# Amdahl and Gustafson laws

## Statement

A job runs on $p$ identical processors in the time $T(p)$. It consists of a serial part, whose duration does not depend on $p$, and a parallel part that divides evenly among the processors. The speedup is $S=T(1)/T(p)$, both times referring to the same job, and the efficiency is $E=S/p$. The number $p\ge1$ is treated as continuous.

**Amdahl's law.** If the serial part takes the fraction $0<s<1$ of the one-processor time, then

$$S=\frac{1}{s+(1-s)/p}<\frac1s, \tag{1}$$

and the efficiency falls to $1/2$ at $p=1+1/s$.

**Gustafson's law.** If the serial part takes the fraction $s'$ of the $p$-processor time, the scaled speedup is

$$S=p-s'(p-1). \tag{2}$$

**Overhead.** If a time $c\,(p-1)\,T(1)$ is added, with $0<c<1-s$, the speedup has its maximum $S^*$ at $p^*$, where

$$p^*=\sqrt{\frac{1-s}{c}},\qquad S^*=\frac{1}{s-c+2\sqrt{c(1-s)}}. \tag{3}$$

## Proof

With $T(1)=1$, the time on $p$ processors is $s+(1-s)/p>s$, which gives (1). Then $1/E=1+s(p-1)$, which equals 2 at $p=1+1/s$.

With $T(p)=1$ instead, one processor needs $s'+p(1-s')$, which gives (2). The two fractions are related by $s=s'/[s'+p(1-s')]$, and inserting this in (1) returns (2). When the job grows with $p$ at fixed $s'$, the fraction $s$ decreases and the bound $1/s$ rises.

With overhead, completing the square gives

$$\frac1S=s-c+2\sqrt{c(1-s)}+\left(\sqrt{\frac{1-s}{p}}-\sqrt{cp}\right)^2.$$

The square vanishes at $p^*$, which proves (3). An overhead $cp\,T(1)$ differs by a constant and gives the same $p^*$.

## Inverse problem: weak scaling of silicon supercells

One self-consistent-field step is timed for silicon supercells of $N=\nu n$ atoms, with $n$ = 64. In the weak-scaling series the cell grows with the processor count, $\nu=p$. The timings are made for this exercise and rounded.

| $p_i$ | $N$ | $T_i$ (s) |
|---|---|---|
| 1 | 64 | 20.1 |
| 2 | 128 | 20.0 |
| 4 | 256 | 20.2 |
| 8 | 512 | 20.2 |
| 16 | 1024 | 20.8 |
| 32 | 2048 | 21.6 |
| 64 | 4096 | 23.1 |

An extra run of the smallest cell on $q$ = 8 processors takes $T_x$ = 4.2 s. All timings have independent errors of zero mean and standard deviation $\sigma$ = 0.1 s, rounding included.

The assumed model has a serial time $a$ and an overhead coefficient $k$, both independent of cell size, and parallel work proportional to $N$:

$$T(\nu,p)=a+\frac{b\nu}{p}+k(p-1). \tag{4}$$

Find $a$, $b$ and $k$, and from them $s$, $s'$ and $p^*$ for the largest cell, with their errors.

### Inversion

For $\nu=p$, equation (4) is the line $T=a+b+k(p-1)$. The weak-scaling series therefore determines $k$ and $a+b$ but cannot separate $a$ from $b$; the extra run does that.

Let $\bar p$ and $\bar T$ be the means over the $m=7$ tabulated runs, $D=\sum_i(p_i-\bar p)^2$ and $g=q/(q-1)$. The least-squares estimates are

$$k=\frac1D\sum_i(p_i-\bar p)T_i,\qquad b=g\,[\bar T+k(q-\bar p)-T_x],\qquad a=\bar T-k(\bar p-1)-b. \tag{5}$$

Indeed, minimising the squared residuals of the series gives the line $\bar T+k(p-\bar p)$ with this slope. By (4), its value at $p=q$ exceeds $T_x$ by $b(1-1/q)$, and its value at $p=1$ is $a+b$. The extra run is thus matched without changing the line, so (5) minimises the sum over all eight runs.

A cell of size $\nu$ has the one-processor time $a+\nu b$. Hence

$$s=\frac{a}{a+\nu b},\qquad c=\frac{k}{a+\nu b},\qquad s'=\frac{a}{a+b},\qquad p^*=\sqrt{\frac{\nu b}{k}},$$

where $s'$ refers to the overhead-free time at $p=\nu$.

### Propagation of errors

The quantities $\bar T$, $k$ and $T_x$ have the variances $\sigma^2/m$, $\sigma_k^2=\sigma^2/D$ and $\sigma^2$. They are uncorrelated, because $\sum_i(p_i-\bar p)=0$ and $T_x$ comes from a separate run. With $h=\bar p-1+g(q-\bar p)$, equation (5) gives

$$\delta a=-(g-1)\,\delta\bar T-h\,\delta k+g\,\delta T_x,\qquad \delta b=g\,[\delta\bar T+(q-\bar p)\,\delta k-\delta T_x].$$

Adding the variances of the terms,

$$\sigma_a^2=\sigma^2\left[\frac{(g-1)^2}{m}+\frac{h^2}{D}+g^2\right],\qquad \sigma_b^2=g^2\sigma^2\left[\frac1m+\frac{(q-\bar p)^2}{D}+1\right].$$

To first order in the errors, $\delta s=s(1-s)(\delta a/a-\delta b/b)$, and likewise for $s'$. Thus $\sigma_s=s(1-s)\rho$ and $\sigma_{s'}=s'(1-s')\rho$, with

$$\rho^2=\sigma^2\left[\frac1m\left(\frac{g-1}{a}+\frac gb\right)^2+\frac1D\left(\frac ha+\frac{g(q-\bar p)}{b}\right)^2+g^2\left(\frac1a+\frac1b\right)^2\right]. \tag{6}$$

The error of $1+1/s$ is $\sigma_s/s^2$. Similarly, $\delta p^*/p^*=\tfrac12(\delta b/b-\delta k/k)$ gives

$$\left(\frac{\sigma_{p^*}}{p^*}\right)^2=\frac{\sigma^2}{4}\left[\frac{g^2}{b^2}\left(1+\frac1m\right)+\frac1D\left(\frac{g(q-\bar p)}{b}-\frac1k\right)^2\right]. \tag{7}$$

### Results

The squared residuals sum to 4.4 $\sigma^2$, for five degrees of freedom. The model's parameters follow, with one standard deviation; the last four rows refer to 4096 atoms.

| Quantity | Estimate |
|---|---|
| $a$ | (1.55 ± 0.11) s |
| $b$ | (18.46 ± 0.12) s |
| $k$ | (49.4 ± 1.8) ms |
| $s$ | (0.131 ± 0.011) % |
| $s'$ | (7.7 ± 0.6) % |
| $1+1/s$ | 766 ± 62 |
| $p^*$ | 155 ± 3 |

The extra run, through the last term of (6), supplies 99 % of the variance of $s$. The weak-scaling slope, through the last term of (7), supplies 97 % of the variance of $p^*$.

For the largest cell on 64 processors, (1) and (2) both give the overhead-free speedup 59.1, which the overhead lowers to 51.2. The optimum $p^*$ lies beyond the largest processor count timed and rests on the premise that (4) holds up to it. There the model's speedup is $S^*$ = 70.5, less than a tenth of the Amdahl bound $1/s$.

The processor count $p$ is varied in the figure at the fitted $a$, $b$ and $k$, so that the speedups beyond $p$ = 64 are extrapolations of the model. For the fixed cell of 4096 atoms, Amdahl's law (1) levels off toward $1/s$, whereas the speedup with overhead peaks at $p^*$ = 155 and then falls. Gustafson's law (2), for a cell that grows as $\nu=p$ without overhead, crosses the Amdahl curve at $p$ = 64, where the two jobs are the same, and keeps rising.

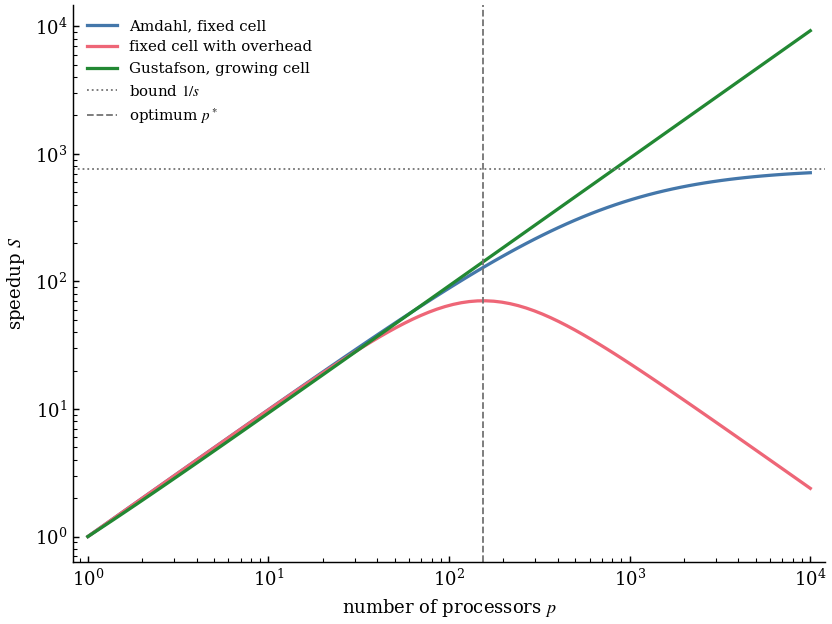

